Dear colleague,

Does the stretch–bend term lengthen or shorten the bonds of a cyclobutane ring, and how do their length and stiffness respond when one force constant, the shape of the ring or the choice of coordinates is changed? I treat the ring, the carbon skeleton of the etch gas c-C₄F₈, as four point atoms with the substituents absorbed into assumed constants. Every number below belongs to this model.

**The stiffness of one coordinate**

Take a nonlinear molecule of $N$ atoms at an energy minimum, with a Cartesian Hessian $H$ whose null space consists of the six rigid motions. Choose $3N-6$ internal coordinates, related to the Cartesian displacements by $\delta q=B\,\delta X$ with $B$ of full row rank: a complete, non-redundant set. Let $F$ be the Hessian in these coordinates. The gradient vanishes, so $H=B^TFB$. With $+$ marking the Moore–Penrose inverse, $BB^+=1$ and $H^+=B^+F^{-1}(B^+)^T$, and the compliance matrix is

$$C\equiv BH^+B^T=F^{-1}.\tag{1}$$

The element $C_{ij}$ is built from $H$ and rows $i$ and $j$ of $B$. It is therefore independent of how you choose the other coordinates.

Now apply a generalised force $t$ to $q_i$. Minimising $\tfrac12\delta q^TF\,\delta q-t\,\delta q_i$ gives $\delta q_j=C_{ji}t$, so the displacements and the stored energy are

$$\delta q_j=\frac{C_{ji}}{C_{ii}}\,\delta q_i,\qquad \delta V=\frac{\delta q_i^2}{2C_{ii}}.\tag{2}$$

Thus $1/C_{ii}$ is the relaxed force constant, with the other coordinates free to follow, while $F_{ii}$ is the stiffness with them clamped.

**One corner**

For a bent XY₂ unit write $x_i=r_i-r_0$ for the bond extensions and $y=\alpha-\alpha_0$ for the bend, in radians. Take the positive definite energy

$$V=\tfrac12f_r(x_1^2+x_2^2)+f_{rr}x_1x_2+\tfrac12f_\alpha y^2+f_{r\alpha}(x_1+x_2)\,y.$$

Minimise over $x_1$ and $x_2$ at fixed $y$, substitute back and compare with (2):

$$x_1=x_2=-\frac{f_{r\alpha}\,y}{f_r+f_{rr}},\qquad \frac1{C_{\alpha\alpha}}=f_\alpha-\frac{2f_{r\alpha}^2}{f_r+f_{rr}}.\tag{3}$$

For positive $f_{r\alpha}$, closing the angle lengthens the bonds. Relaxation softens the bend for either sign.

I assume $f_r$ = 28 eV/Å², $f_{rr}$ = 1 eV/Å², $f_\alpha$ = 6 eV, $f_{r\alpha}$ = 1 eV/Å, $r_0$ = 1.53 Å and $\alpha_0$ = 109.5°, and I take the quadratic energy to define the model at all angles used. The relaxed bending constant is then 5.93 eV, and closing the corner to a right angle lengthens each bond by 1.17 pm.

**Closing the ring**

Number the bonds cyclically, with $\alpha_i$ between bonds $i$ and $i+1$. With the same constants, and no torsional or non-bonded terms,

$$V=\sum_{i=1}^4\left[\tfrac12f_rx_i^2+f_{rr}x_ix_{i+1}+\tfrac12f_\alpha y_i^2+f_{r\alpha}(x_i+x_{i+1})\,y_i\right].\tag{4}$$

Place the atoms at $(\pm a,0,b)$ and $(0,\pm a,-b)$, which makes all bonds equal and all angles equal. The two triangular halves depart from coplanarity by a fold angle $\varphi$, with $\tan(\varphi/2)=2b/a$. Since $\tan(\alpha/2)=a/\sqrt{a^2+4b^2}$,

$$\tan\frac\alpha2=\cos\frac\varphi2,\qquad \alpha=\frac\pi2-\frac{\varphi^2}8+O(\varphi^4).\tag{5}$$

Writing $K_A=f_r+2f_{rr}$, we have $V=2K_Ax^2+8f_{r\alpha}xy+2f_\alpha y^2$. Its minimum at fixed $y$ is

$$x=-\frac{2f_{r\alpha}\,y}{K_A},\qquad V=2\kappa y^2,\qquad \kappa=f_\alpha-\frac{4f_{r\alpha}^2}{K_A}.\tag{6}$$

The square has $y=\pi/2-\alpha_0<0$, and its bonds lengthen by 2.27 pm. This is 1.93 times the value for one corner, because each bond now belongs to two closed angles. Folding makes $y$ more negative, so for $\kappa>0$ the square is stable against it.

**The compliance of a ring bond**

At the square, of side $r=r_0+x$, each $\partial V/\partial r_i$ vanishes and the four $\partial V/\partial\alpha_i$ are equal. In the plane the angles sum to $2\pi$, so the terms linear in the displacements cancel. The in-plane energy change is then (4) with $\delta r_i$ and $\delta\alpha_i$ in place of $x_i$ and $y_i$. Reflection in the plane decouples the fold at second order. Five mutually uncoupled patterns span the in-plane motion:

| Pattern | $\delta r_i$ | $\delta\alpha_i$ | Energy |
|---|---|---|---|
| Breathing | $(1,1,1,1)\,u_A/2$ | 0 | $\tfrac12K_Au_A^2$ |
| Rectangle | $(1,-1,1,-1)\,u_B/2$ | 0 | $\tfrac12K_Bu_B^2$ |
| Trapezoid, and its copy turned by a right angle | $(1,0,-1,0)\,u_E/\sqrt2$ | $(-1,1,1,-1)\,u_E/(\sqrt2\,r)$ | $\tfrac12K_Eu_E^2$ |
| Rhombus | 0 | $(1,-1,1,-1)\,w$ | $2f_\alpha w^2$ |

Substitution in (4) gives

$$K_B=f_r-2f_{rr},\qquad K_E=f_r+\frac{2f_\alpha}{r^2}-\frac{4f_{r\alpha}}r.$$

The square is a minimum when $K_A$, $K_B$, $K_E$ and $\kappa$ are positive, as they are for every parameter set used here. Because $\delta r_1=u_A/2+u_B/2+u_E/\sqrt2$, the relaxed stretching constant $k$ obeys

$$\frac1k=C_{11}=\frac1{4K_A}+\frac1{4K_B}+\frac1{2K_E}.\tag{7}$$

So $k$ is a weighted harmonic mean of three stiffnesses. For estimates I use the corresponding arithmetic mean,

$$\bar k=\frac{K_A+K_B+2K_E}4=f_r+\frac{f_\alpha}{r^2}-\frac{2f_{r\alpha}}r,\tag{8}$$

and keep $r$ at its reference value.

**Changing one force constant**

First the reasoning, with all symbols at their reference values.

1. **Double $f_{r\alpha}$.** The two closed angles push on each bond with the force $-2f_{r\alpha}y$, so the lengthening doubles. Stretching one bond closes its adjacent angles, which the cross term rewards, so $k$ should fall by about $2f_{r\alpha}/r$.
2. **Reverse $f_{r\alpha}$.** The push becomes a pull, and the bonds end up shorter than $r_0$ by as much as they were longer. The reward becomes a penalty, so $k$ should rise by about $4f_{r\alpha}/r$.
3. **Raise $f_r$ by a quarter.** The same push meets a stiffer spring, and the lengthening shrinks by the factor $K_A/(K_A+f_r/4)$. The constant $k$ should rise by about $f_r/4$.
4. **Double $f_\alpha$.** Ring closure fixes $y$, so the bond length stays the same. One bond cannot stretch alone without bending the corners, so $k$ should rise by about $f_\alpha/r^2$.

Now the calculation, from (6) and (7), with $r$ recomputed in each row. Stiffnesses are in eV/Å².

| Change | $x$ (pm) | $k$ | $\Delta k$, estimated | $\Delta k$, calculated |
|---|---|---|---|---|
| Reference | 2.27 | 29.07 | – | – |
| $f_{r\alpha}$ doubled | 4.54 | 27.81 | -1.29 | -1.27 |
| $f_{r\alpha}$ reversed | -2.27 | 31.38 | 2.58 | 2.31 |
| $f_r$ up by a quarter | 1.84 | 36.11 | 7.00 | 7.04 |
| $f_\alpha$ doubled | 2.27 | 31.17 | 2.49 | 2.10 |

Each estimate has the right sign and lies within a quarter of the calculated change. The last row shows that two rings of equal bond length can differ in bond stiffness.

**Folding the ring**

Suppose you hold the reference ring folded. By (5) the angles close further for either direction of the fold, so the bonds should lengthen again, by $f_{r\alpha}\varphi^2/(4K_A)$ to leading order. For $\varphi$ = 30° this estimate is 0.228 pm. The unexpanded relation (5) gives $\alpha$ = 88.0°, and (6) then gives an extra 0.231 pm.

**Changing the coordinates**

Finally, keep the reference square and change its description. By (1), $k$ should stay fixed, while $F_{11}$ may move because something else is being clamped.

Use the four bonds, $\varphi$ and $w=(\alpha_1-\alpha_2+\alpha_3-\alpha_4)/4$. Stretching bond 1 with the rest clamped means $u_A=u_B=\delta r_1/2$ and $u_E=\delta r_1/\sqrt2$, so $F_{11}=\bar k$ = 29.20 eV/Å².

That stretch closes $\alpha_1$ by $\delta r_1/(2r)$. If you replace $w$ by $\alpha_1$ in the set, clamping it requires a rhombic distortion $w=\delta r_1/(2r)$, which costs energy. The diagonal constant rises to $F_{11}=\bar k+f_\alpha/r^2$ = 31.69 eV/Å².

Inverting the two force-constant matrices gives $1/C_{11}$ = 29.07 eV/Å² for the first set and 29.07 eV/Å² for the second. You and I can therefore compare bond stiffnesses through $1/C_{11}$ without agreeing on the other coordinates.

How do the relaxed and clamped stiffnesses of a ring bond compare as the stretch–bend constant changes? The plot shows $k$ and the two values of $F_{11}$ against $f_{r\alpha}$, with $f_r$ = 28 eV/Å², $f_{rr}$ = 1 eV/Å² and $f_\alpha$ = 6 eV held fixed and the side $r$ of the square recomputed at each point. All three fall as $f_{r\alpha}$ increases, but the two clamped constants differ by $f_\alpha/r^2$ and both lie above $k$, with $\bar k$ very close to it near the reference value.

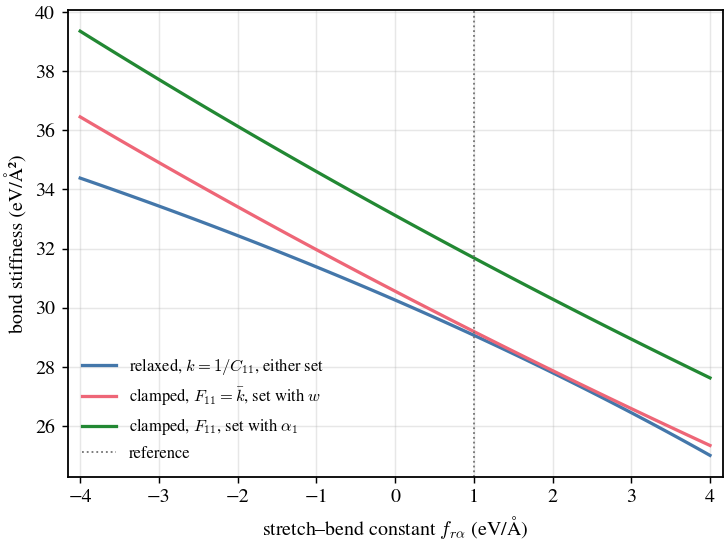

With best wishes,
your colleague in theory